# Pinning parameter of a gate interface from one level

## 1. Premises and conventions

- $e>0$ is the elementary charge. All $\Phi$ are energies.
- $\Phi_M$: vacuum level just outside the metal minus the Fermi level $E_F$.
- $\Phi_{\rm eff}$: vacuum level of the oxide minus $E_F$. The oxide vacuum level is the conduction-band edge plus the electron affinity, both taken at the interface.
- $\Phi_{\rm CNL}$: vacuum level of the oxide minus the charge-neutrality level $E_{\rm CNL}$.
- The interface states form a sheet at distance $d$ from the metal. The gap between them has the absolute permittivity $\varepsilon_i=\varepsilon_r\varepsilon_0$ and holds no charge.
- The sheet is neutral when its states are filled up to $E_{\rm CNL}$ and empty above.
- The oxide beyond the sheet is at flat band, so its field is zero.
- The states exchange electrons with the metal and share its $E_F$.

Two differences carry the whole problem:

$$y=\Phi_M-\Phi_{\rm CNL},\qquad x=\Phi_{\rm eff}-\Phi_{\rm CNL}=E_{\rm CNL}-E_F .$$

The metal sets $y$; the interface answers with $x$. The pinning parameter $S$ is the ratio $x/y$ when the response is linear.

## 2. Electrostatics of the gap

Let $\nu$ be the number of electrons per area missing from the neutral sheet. The sheet charge is $\sigma=e\nu$. Zero field in the oxide requires the charge $-\sigma$ on the metal surface.

With $z$ pointing from the metal to the sheet, the gap field is $-\sigma/\varepsilon_i$. The electrostatic potential therefore rises by $\sigma d/\varepsilon_i$ from metal to sheet, and the electron energy falls by $e\sigma d/\varepsilon_i$. Hence

$$x=y-U\nu,\qquad U=\frac{e^2d}{\varepsilon_i}. \tag{1}$$

$U$ has the dimension energy times area. Equation (1) holds for any set of states in the sheet. The states enter through a second relation, $\nu(x)$.

## 3. General statement: uniform density

Let the sheet have $D$ states per area and energy, constant over the energies where the occupation differs from the neutral one. For $x>0$ the neutrality level lies above $E_F$, and the states between them have lost their electrons:

$$\nu=Dx. \tag{2}$$

For $x<0$ the same formula gives a negative sheet. Thermal smearing leaves (2) unchanged, because the Fermi function moves as many electrons above $E_F$ as it removes below.

Insert (2) in (1):

$$x=\frac{y}{1+g},\qquad g=UD=\frac{e^2Dd}{\varepsilon_i},$$

$$\boxed{\;\Phi_{\rm eff}=\Phi_{\rm CNL}+S(\Phi_M-\Phi_{\rm CNL}),\qquad S=\frac{1}{1+e^2Dd/\varepsilon_i}\;} \tag{3}$$

- $D\to0$: $S\to1$ and $\Phi_{\rm eff}\to\Phi_M$, the Schottky limit.
- $D\to\infty$: $S\to0$ and $\Phi_{\rm eff}\to\Phi_{\rm CNL}$, the Bardeen limit.
- $S=1/2$ at $D_{1/2}=\varepsilon_i/(e^2d)$.

In terms of capacitances per area, $g$ is the ratio of $e^2D$ (filling of states) to $\varepsilon_i/d$ (gap).

## 4. Smallest model: one level

Replace the uniform density by a single level.

- Choose an energy window of width $w$ directly below $E_{\rm CNL}$.
- Put all its states, $N_1=Dw$ per area, at the centre of the window, $w/2$ below $E_{\rm CNL}$.
- Each state holds one electron or none. The level is neutral when filled and positive when empty.

The one unknown is the empty fraction $p$, with $0\le p\le1$. Then $\nu=N_1p$ and $UN_1=gw$, so (1) becomes

$$x=y-gw\,p. \tag{4}$$

The level lies at $x-w/2$ relative to $E_F$. At zero temperature it is filled if this is negative, empty if it is positive, and can be partly filled if it is zero. This leaves three branches:

| branch | range of $y$ | $p$ | $x$ |
|---|---|---|---|
| filled | $y\le w/2$ | $0$ | $y$ |
| at $E_F$ | $w/2\le y\le w/2+gw$ | $(y-w/2)/(gw)$ | $w/2$ |
| empty | $y\ge w/2+gw$ | $1$ | $y-gw$ |

In one line:

$$x=\min\!\big[\,y,\ \max(w/2,\ y-gw)\big]. \tag{5}$$

**Check by energy.** Moving one electron from the level to the metal costs $w/2-x=w/2-y+gwp$. Integration over the electrons moved gives the energy per area

$$\Omega(p)=N_1\left[\left(\frac w2-y\right)p+\frac{gw}{2}\,p^2\right].$$

For $g>0$ it is convex, so it has one minimum on $0\le p\le1$. Where the minimum lies inside the interval, $d\Omega/dp=0$ returns the middle row of the table. Otherwise the minimum sits at an end and returns the first or the last row.

## 5. Where $S$ appears

Follow (5) from $y=0$ to $y=(1+g)w$.

- At $y=0$: $x=0$.
- At $y=(1+g)w/2$: $p=1/2$ and $x=w/2$.
- At $y=(1+g)w$: $p=1$ and $x=w$.

All three points satisfy $x=y/(1+g)$. The one-level model therefore reproduces (3) exactly at these three metal work functions.

Between them the slope $dx/dy$ is 1 on the filled and empty branches and 0 on the middle branch. The slope is 1 over a total length $w$ and 0 over a length $gw$. Its mean is

$$\frac{w\cdot1+gw\cdot0}{w+gw}=\frac1{1+g}=S. \tag{6}$$

So $S$ is the fraction of the work-function range in which $E_F$ lies off the level. On this part $\Phi_{\rm eff}$ changes one for one with $\Phi_M$; on the rest the level holds $E_F$ fixed.

**Any pair one period apart.** Take two metals whose $\Phi_M$ differ by $(1+g)w$, the lower one with $-w/2\le y\le w/2$. The lower metal has $x=y$. The upper one is on the empty branch and has $x=y+w$. The slope of the chord is $w/[(1+g)w]=S$, wherever the pair sits in this range.

**Why the centre of the window.** Emptying the window of the uniform density costs, without the gap energy, $\int_0^wDt\,dt=Dw^2/2$. Emptying the single level costs $N_1w/2=Dw^2/2$. The centre thus gives the same energy as the uniform density. For a level anywhere in the window, the number $N_1=Dw$ alone fixes the end point $x=w$, $y=(1+g)w$; the position at the centre makes the midpoint $x=w/2$, $y=(1+g)w/2$ agree as well.

## 6. Numbers for a model Ni/Al$_2$O$_3$ gate

Inputs:

- $\Phi_M=$ 5.02 eV for polycrystalline Ni (compiled value, Tran 2019).
- $D=$ 3 × 10¹³ cm$^{-2}$ eV$^{-1}$, the given state density.
- Assumed: $d=$ 0.3 nm, $\varepsilon_r=$ 3 in the gap, $\Phi_{\rm CNL}=$ 4.5 eV.

The last three are parameters of a model interface, so the results below belong to the model.

**Uniform density.**

- $g=$ 0.543 and $S=$ 0.648.
- $y=$ 0.520 eV and $x=Sy=$ 0.337 eV.
- $\Phi_{\rm eff}=$ 4.837 eV.
- Energy step across the gap: $\Phi_M-\Phi_{\rm eff}=$ 0.183 eV.
- Density for half pinning: $D_{1/2}=$ 5.53 × 10¹³ cm$^{-2}$ eV$^{-1}$.

**One level.** Choose $w$ so that Ni sits at the end point $y=(1+g)w$. This gives $w=Sy=$ 0.337 eV and $N_1=Dw=$ 1.01 × 10¹³ cm$^{-2}$. The table varies $\Phi_M$ with the interface held fixed; its last row is Ni.

| $y$ | $\Phi_M$ (eV) | $p$ | $\Phi_{\rm eff}$, one level (eV) | $\Phi_{\rm eff}$, uniform (eV) |
|---|---|---|---|---|
| $0$ | 4.500 | 0 | 4.500 | 4.500 |
| $w/2$ | 4.669 | 0 | 4.669 | 4.609 |
| $(1+g)w/2$ | 4.760 | 1/2 | 4.669 | 4.669 |
| $w/2+gw$ | 4.851 | 1 | 4.669 | 4.728 |
| $(1+g)w$ | 5.020 | 1 | 4.837 | 4.837 |

Rows one, three and five agree. Rows two and four are the corners of (5), where the two models differ by equal and opposite amounts.

The one-level model is compared with the uniform density in the plot of $\Phi_{\rm eff}$ against $\Phi_M$, at fixed $\Phi_{\rm CNL}=$ 4.5 eV, $g=$ 0.543 and $w=$ 0.337 eV. The one-level curve rises with slope 1, stays flat while the level is at $E_F$, and rises with slope 1 again. It meets the straight line of slope $S$ at both ends and in the middle of the flat part.

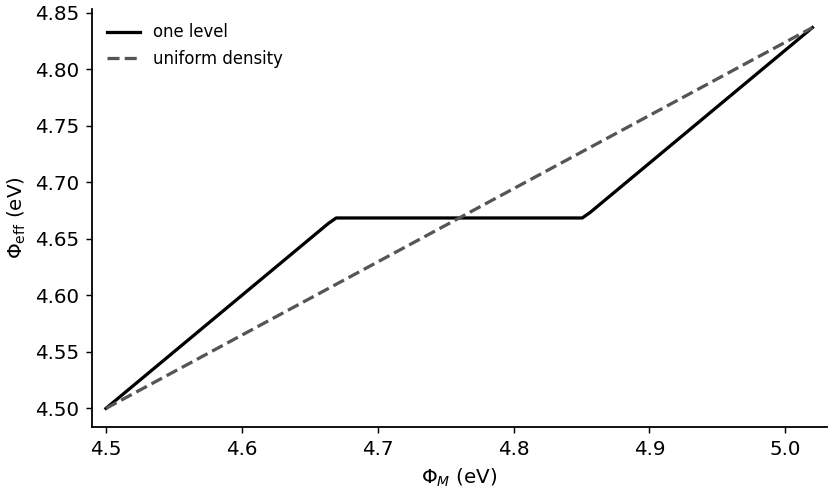

## 7. From one level to the uniform density

**Size of the difference.** On $0\le y\le(1+g)w$ the difference $x-Sy$ is piecewise linear, so its extremes lie at the corners. At $y=w/2$ it is $(1-S)w/2$; at $y=w/2+gw$ it is the negative of this. Hence

$$|x-Sy|\le(1-S)\frac w2. \tag{7}$$

For the model gate the bound is 0.0593 eV.

**Ladder.** Continue the construction with levels at $w/2,\ 3w/2,\ 5w/2,\dots$ below $E_{\rm CNL}$, and with the mirror set above it. The levels above are neutral when empty and negative when filled. Each level has $N_1=Dw$ states per area.

At $x=kw$ with integer $k>0$, exactly $k$ levels lie between $E_F$ and $E_{\rm CNL}$ and are empty. Then $\nu=kN_1=Dx$, which is (2), and (1) gives $y=k(1+g)w$. For $k<0$ the mirror set gives the same relation with filled levels. The staircase $x(y)$ repeats with period $(1+g)w$ in $y$ and rises by $w$ per period.

The bound (7) holds in every period. With $D$ fixed and $w\to0$ it vanishes, and the staircase becomes the straight line (3).

**Order of limits.** Keep $w$ fixed and let $g\to\infty$. For $y>w/2$ the single level then gives $x=w/2$: it pins $E_F$ at the level, not at $E_{\rm CNL}$. The uniform density gives $x=0$. The difference $w/2$ equals the bound (7) at $S=0$. The Bardeen limit of (3) follows from the ladder when $w\to0$ is taken as well.

## 8. The single level at finite temperature

Fermi statistics for a level with one state per site gives

$$p=\frac{1}{1+e^{-(x-w/2)/k_BT}},\qquad y=x+gw\,p(x). \tag{8}$$

Since $p$ grows with $x$, $y$ grows with $x$ and the solution is unique. The point $y=(1+g)w/2$, $x=w/2$, $p=1/2$ remains exact at every temperature. The slope there follows from $dp/dx=1/(4k_BT)$:

$$\left.\frac{dx}{dy}\right|_{x=w/2}=\frac{1}{1+gw/(4k_BT)}=\frac{1}{1+UN_1/(4k_BT)}. \tag{9}$$

Comparison with (3): at its centre the level acts as a uniform density $N_1/(4k_BT)$. This equals $D$ when $w=4k_BT$.

For the model gate at 300 K, $4k_BT=$ 0.103 eV is smaller than $w$. The slope (9) is 0.361, below $S=$ 0.648. At the Ni end point the level keeps a small filled fraction, and the solution of (8) lies 0.27 meV above the zero-temperature value of $\Phi_{\rm eff}$.

## 9. Problems

**1. Metal above the neutrality level.** Take the model interface with uniform $D$ and a metal of $\Phi_M=$ 4.1 eV. Find $\Phi_{\rm eff}$ and the sign of the sheet charge.

*Solution.* $y=$ −0.400 eV is negative. By (3), $\Phi_{\rm eff}=$ 4.241 eV. Since $x<0$, (2) gives $\nu<0$: the sheet is negative and raises $\Phi_{\rm eff}$ above $\Phi_M$. In the discrete model this case needs the level $w/2$ above $E_{\rm CNL}$.

**2. Density for a required pinning.** Which $D$ gives $S=$ 0.1 with the same gap?

*Solution.* Solve (3) for $D$:

$$D=\frac{\varepsilon_i}{e^2d}\left(\frac1S-1\right).$$

The result is 4.97 × 10¹⁴ cm$^{-2}$ eV$^{-1}$.

**3. Field in the oxide.** Drop the flat-band premise. Let the oxide carry a displacement $em$ directed away from the metal, with $m=$ 10¹² cm$^{-2}$. Find the change of $x$ for uniform $D$.

*Solution.* The displacement jumps by $\sigma=e\nu$ at the sheet, so in the gap it is $e(m-\nu)$. Equation (1) becomes $x=y+U(m-\nu)$. With $\nu=Dx$,

$$x=S\,(y+Um).$$

The barrier at the sheet rises by $SUm=$ 11.7 meV. The slope with respect to $\Phi_M$ at fixed $m$ is still $S$.